# Mass transfer to a susceptor: a boundary layer that does not fit the channel

## The model and its conventions

Hydrogen at 1 atm carries a dilute precursor over a flat susceptor of length $L=$ 40 cm. The gas moves at $U=$ 30 cm/s, a speed referred to the film temperature of 900 K. All gas properties are evaluated at that one temperature.

Three parameters are assumed, so the numerical results belong to this model:

| Quantity | Assumed value |
|---|---|
| viscosity $\mu$ of the gas | 1.8 × 10⁻⁵ Pa s |
| diffusivity $D$ of the precursor at the stated pressure | 4 cm²/s |
| height $H$ of the channel above the susceptor | 2 cm |

The channel is wide, so the problem is two-dimensional: $x$ runs along the susceptor from its leading edge, and $y$ runs upward from its surface. The surface reaction is fast enough to hold the precursor concentration at $y=0$ at zero. The inlet concentration is $c_0$, in molecules per volume. Diffusion along $x$, thermal diffusion and buoyancy are left out of the model.

The mass-transfer coefficient $h_g$ is the flux $J$ into the surface divided by a reference concentration in the gas. The reference has to be named each time.

With a molecular mass of 2.016 amu, the ideal-gas law gives a density $\rho=Pm/(k_BT)$ of 0.0273 kg/m³. Then:

- the kinematic viscosity $\nu=\mu/\rho$ is 6.59 cm²/s;
- the Schmidt number $\mathrm{Sc}=\nu/D$ is 1.65;
- the Reynolds number $\mathrm{Re}_L=UL/\nu$ is 182.

## Wrong attempt: the answer of this section is wrong

**Every step down to the formula for $h_g$ is sound for a plate in an unbounded stream. The answer for the channel is wrong.**

Treat the susceptor as a plate in an unbounded laminar stream of speed $U$ and concentration $c_0$. With $\eta=y\sqrt{U/(\nu x)}$ and $u=Uf'(\eta)$, the boundary-layer equations become

$$f'''+\tfrac12 ff''=0,\qquad f(0)=f'(0)=0,\qquad f'(\infty)=1 .$$

For $\theta=c/c_0$ they give

$$\theta''+\tfrac12\,\mathrm{Sc}\,f\,\theta'=0,\qquad \theta(0)=0,\qquad \theta(\infty)=1 .$$

**Predict:** for $\mathrm{Sc}=1$, what is $\theta'(0)$ in terms of $f$?

The first equation says $f'''/f''=-f/2$, so $\theta'$ is proportional to $(f'')^{\mathrm{Sc}}$. Normalising the integral of $\theta'$ to one gives

$$\theta'(0)=\left[\int_0^\infty\left(\frac{f''(\eta)}{f''(0)}\right)^{\mathrm{Sc}}d\eta\right]^{-1}.$$

For $\mathrm{Sc}=1$ this is $f''(0)$, the Blasius value 0.332. Pohlhausen's formula multiplies that value by $\mathrm{Sc}^{1/3}$. At the Schmidt number of this model it agrees with the integral to within 2 percent.

The flux is $J=D\,\partial c/\partial y$ at $y=0$. Referred to $c_0$, the coefficient is

$$h_g(x)=0.332\,\frac{D}{x}\,\mathrm{Re}_x^{1/2}\,\mathrm{Sc}^{1/3},\qquad \mathrm{Re}_x=\frac{Ux}{\nu}.$$

**Predict:** how does the mean over the plate compare with the value at its end?

Since $h_g\propto x^{-1/2}$, the mean is twice the end value:

$$\bar h_g=0.664\,\frac{D}{L}\,\mathrm{Re}_L^{1/2}\,\mathrm{Sc}^{1/3}.$$

Inserting the numbers gives the **wrong answer**: $h_g(L)=$ 0.529 cm/s and $\bar h_g=$ 1.06 cm/s.

## The symptom

Before reading on, compute one length that the attempt never looked at: the thickness of its own boundary layer.

Take the convention $\delta(x)=5\sqrt{\nu x/U}$. At this height the Blasius speed exceeds 99 percent of $U$. At the end of the susceptor

$$\delta(L)=\frac{5L}{\sqrt{\mathrm{Re}_L}},$$

which is 14.8 cm. The channel is 2 cm high, so the layer would have to extend through the ceiling.

A second length does not depend on the factor 5. A stagnant film with the same coefficient would have thickness $D/h_g(L)$, which is 7.56 cm. This too exceeds the channel height.

**Predict:** how far from the leading edge does $\delta$ reach the ceiling?

Setting $\delta(x_H)=H$ gives

$$x_H=\frac{UH^2}{25\,\nu},$$

which is 0.728 cm. Beyond that point the calculated layer is thicker than the channel.

The precursor balance shows the same conflict. Per unit width, the channel is fed at the rate $UHc_0$, while the attempt removes $\bar h_gLc_0$. That is 71 percent of the feed, yet the attempt still places gas of concentration $c_0$ above the layer at the end of the susceptor.

## The faulty line

The faulty line is the pair of outer conditions

$$f'(\infty)=1,\qquad \theta(\infty)=1 .$$

They require an undisturbed stream above the layer. In the channel there is a wall at $y=H$, where the gas is at rest and through which no precursor passes. The replacements are

$$u(H)=0,\qquad \left.\frac{\partial c}{\partial y}\right|_{y=H}=0 .$$

## The mended derivation

Let $U$ now be the mean speed over the channel height, and let the flow reach the susceptor with its laminar profile fully developed. With $s=y/H$, a constant pressure gradient and no slip at either wall give

$$u=6U\,s(1-s).$$

Define the dimensionless distance $\xi=Dx/(UH^2)$. The balance between flow along $x$ and diffusion along $y$ reads

$$6s(1-s)\frac{\partial c}{\partial\xi}=\frac{\partial^2c}{\partial s^2},\qquad c(s=0)=0,\qquad \left.\frac{\partial c}{\partial s}\right|_{s=1}=0 .$$

**Predict:** what form should the solution take far downstream?

Separation of variables gives modes $Y(s)\,e^{-\lambda\xi}$ with

$$Y''+6\lambda\,s(1-s)\,Y=0,\qquad Y(0)=0,\qquad Y'(1)=0 .$$

The mode with the smallest $\lambda$ decays most slowly and survives downstream.

### The coefficient is the eigenvalue

There is no undisturbed stream to refer to. The reference is now the flow-weighted mean concentration

$$c_b=\int_0^1 6s(1-s)\,c\,ds .$$

Integrate the equation for $Y$ from 0 to 1. Because $Y'(1)=0$,

$$Y'(0)=\lambda\int_0^1 6s(1-s)\,Y\,ds .$$

The left side is the slope at the susceptor, and the integral on the right is the mode's share of $c_b$. When one mode remains, $J=(D/H)\,\lambda\,c_b$, so

$$h_g=\lambda_1\frac{D}{H}.$$

The distance $x$ has dropped out of the coefficient.

### The size of the eigenvalue

**Predict:** which simple function satisfies both wall conditions?

One choice is $\sin(\pi s/2)$. Multiplying the equation for $Y$ by $Y$ and integrating by parts gives

$$\lambda=\frac{\int_0^1 (Y')^2\,ds}{\int_0^1 6s(1-s)\,Y^2\,ds}.$$

The lowest eigenvalue is the minimum of this quotient over functions with $Y(0)=0$, so a trial function gives an upper bound. The sine gives $\lambda_1\le\pi^2/4$, or 2.467. Expanding $Y$ in the functions $\sin[(n+\tfrac12)\pi s]$ and diagonalising gives $\lambda_1=$ 2.430.

### The precursor that remains

Let the inlet concentration be uniform. Projecting it on the lowest mode $Y_1$ gives

$$\frac{c_b(x)}{c_0}=B\,e^{-\lambda_1\xi},\qquad B=\frac{\left[\int_0^1 6s(1-s)\,Y_1\,ds\right]^2}{\int_0^1 6s(1-s)\,Y_1^2\,ds},$$

with $B=$ 0.896. At the end of the susceptor $\xi_L=DL/(UH^2)$ is 1.33. There, all the higher modes together change $c_b$ by less than one part in ten thousand.

The mended results are:

- the coefficient near the end, referred to $c_b$, is 4.86 cm/s;
- the fraction of precursor flow remaining at the end is 0.0351;
- the end flux is $J(L)=h_g\,c_b(L)$, so $J(L)/c_0$ is 0.170 cm/s.

The mean flux follows from the balance between inlet and outlet, which includes the entrance region:

$$\frac{\bar J}{c_0}=\frac{UH}{L}\left[1-\frac{c_b(L)}{c_0}\right].$$

Its value is 1.45 cm/s.

## The size of the error

**Predict:** the attempt made $h_g(L)$ too small. Did it also make the flux at the end too small?

The two coefficients have different references, so the fluxes must be compared separately.

| Quantity | Wrong attempt (cm/s) | Channel model (cm/s) | Wrong / mended |
|---|---|---|---|
| $h_g(L)$, each with its own reference | 0.529 | 4.86 | 0.109 |
| $J(L)/c_0$ | 0.529 | 0.170 | 3.10 |
| $\bar J/c_0$ | 1.06 | 1.45 | 0.731 |

The coefficient at the end is too small by a factor of 9.19, yet the flux there is too large by a factor of 3.10. The attempt multiplied a coefficient that was too small by a concentration that was too large. Averaged over the susceptor, its flux is too small.

The plot below compares the local flux $J(x)/c_0$ in the two models at 900 K and 1 atm, with $U=$ 30 cm/s and $H=$ 2 cm; the channel curve includes the higher modes. Over the first half of the susceptor the attempt gives too little flux. The curves cross beyond the middle, and from there to the end the attempt gives too much, because the channel gas is running out of precursor.

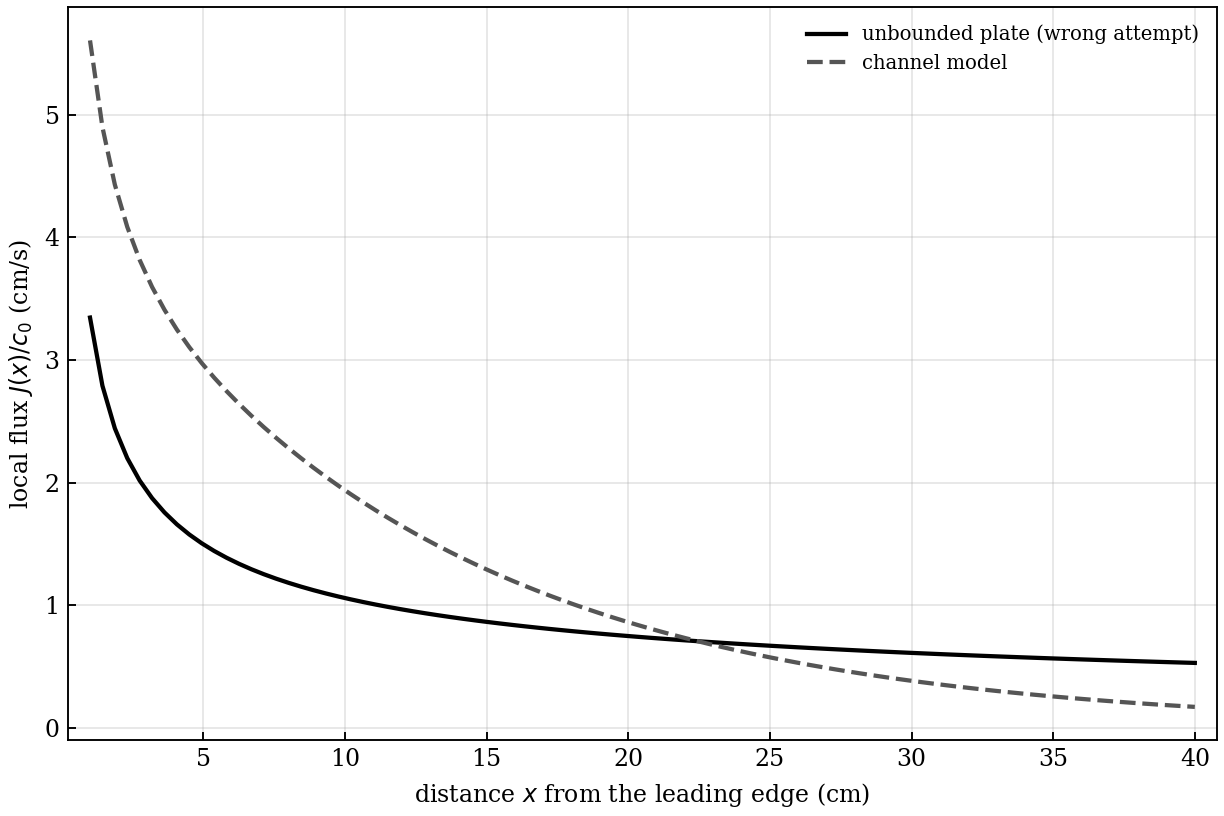

## What happens when the pressure changes

**Predict:** hold the temperature, the mass flow and the inlet mole fraction fixed, and double the pressure. What happens to $h_g$ and to the flux?

For a dilute gas at fixed temperature, take $\mu$ independent of $P$ and $D\propto1/P$. Fixed mass flow through a fixed channel means $\rho U$ is constant, so $U\propto1/P$.

For the unbounded plate, $\mathrm{Re}_x$ and $\mathrm{Sc}$ do not change, and $h_g\propto D\propto1/P$. For the channel, $\xi=Dx/(UH^2)$ does not change, and $h_g=\lambda_1D/H\propto1/P$. Doubling the pressure therefore halves $h_g$ in both models.

At fixed inlet mole fraction, $c_0\propto P$. The factors cancel in $J$, so the transport-limited flux is independent of pressure in both models. The pressure law therefore cannot reveal the faulty outer conditions; comparing $\delta$ with $H$ does.